## Equal electrodes and the magnon slope ratio

At zero temperature, tunnelling electrons that emit interface magnons add a conductance proportional to $|V|$. For electrodes of equal polarisation $P$, the ratio of its antiparallel to its parallel slope is

$$r_0=\frac{1+P^2}{1-P^2}.$$

The assumption examined here is that the two polarisations are equal.

### Where the assumption enters

Let electrode $i=L,R$ have majority and minority spin weights $(1\pm P_i)/2$, with $0<P_i<1$. "Majority" denotes the direction of the electrode's net spin. The premises are:

- electronic weights and spin-flip matrix elements are independent of energy;
- magnons are gapless, with a constant density of states up to at least $e|V|$;
- both interfaces couple equally to the electrons, and one magnon is emitted per spin-flip event.

Under forward bias electrons pass from $L$ to $R$. An electron that emits a magnon of energy $\varepsilon$ has an initial energy window of width $e|V|-\varepsilon$, so

$$I=KW\int_0^{e|V|}(e|V|-\varepsilon)\,d\varepsilon=\frac{KW(e|V|)^2}{2},\qquad \frac{dI}{d|V|}=KWe^2|V|.$$

Here $I$ is the magnitude of the magnon-assisted current, $K$ collects the common constants and $W$ is the spin weight.

A magnon lowers the spin of its electrode by $\hbar$. Spin conservation therefore turns the electron from the minority to the majority direction of the emitting electrode. Adding the emissions at the two interfaces gives

$$W_{\rm P}=2\,\frac{1-P_L}{2}\,\frac{1+P_R}{2}=\frac{(1-P_L)(1+P_R)}{2},$$

$$W_{\rm AP}=\frac{(1-P_L)(1-P_R)}{4}+\frac{(1+P_L)(1+P_R)}{4}=\frac{1+P_LP_R}{2}.$$

Setting $P_L=P_R=P$ in $W_{\rm AP}/W_{\rm P}$ yields $r_0$. This is the step that uses equal polarisations.

### The first correction

Write $P_L=P+\delta$ and $P_R=P-\delta$, with $|\delta|<1-P$. Reversing the bias exchanges the electrodes, hence $\delta\to-\delta$. For forward ($+$) and reverse ($-$) bias,

$$r_\pm=\frac{1+P^2-\delta^2}{(1\mp\delta)^2-P^2}.$$

The numerator changes at second order in $\delta$, the denominator at first order. For $|\delta|\ll1-P$,

$$r_\pm\simeq r_0\left(1\pm\frac{2\delta}{1-P^2}\right).$$

The correction is odd in the bias direction. Averaging the slopes over both directions before dividing removes it:

$$\bar r=\frac{1+P_LP_R}{1-P_LP_R}\simeq r_0\left(1-\frac{2\delta^2}{1-P^4}\right).$$

### Size in a junction with $P$ close to one

Take a model Co₂MnSi/MgO/Co₂MnSi junction with an assumed mean polarisation $P=$ 0.95 and an assumed imbalance $\delta=$ 0.01. The electrode polarisations are then 0.960 and 0.940, and $r_0=$ 19.5.

The first-order correction is ±20.5 %. The full expression gives:

| Bias | Slope ratio | Change from $r_0$ |
|---|---|---|
| Forward | 24.5 | +25.6 % |
| Reverse | 16.2 | −17.1 % |

The imbalance is multiplied by $2/(1-P^2)=$ 20.5, because the parallel slope depends on the small minority weight of the electrode that supplies the electrons. With slopes averaged over both bias directions, the ratio is 19.5, which lies 0.108 % below $r_0$.

The full slope ratios $r_\pm$ are compared with their first-order approximations and with $\bar r$ in the figure, as functions of $\delta$ at fixed $P=$ 0.95. Both full curves bend upwards from their straight lines, so the first-order form underestimates the rise under forward bias and overestimates the fall under reverse bias. The ratio $\bar r$ stays nearly flat.

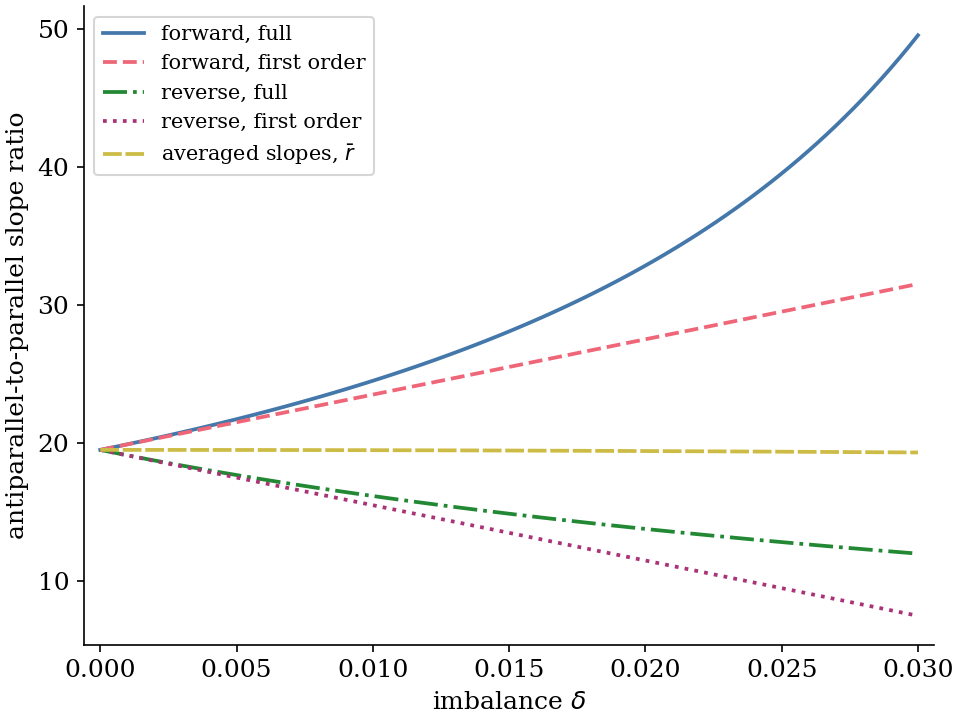

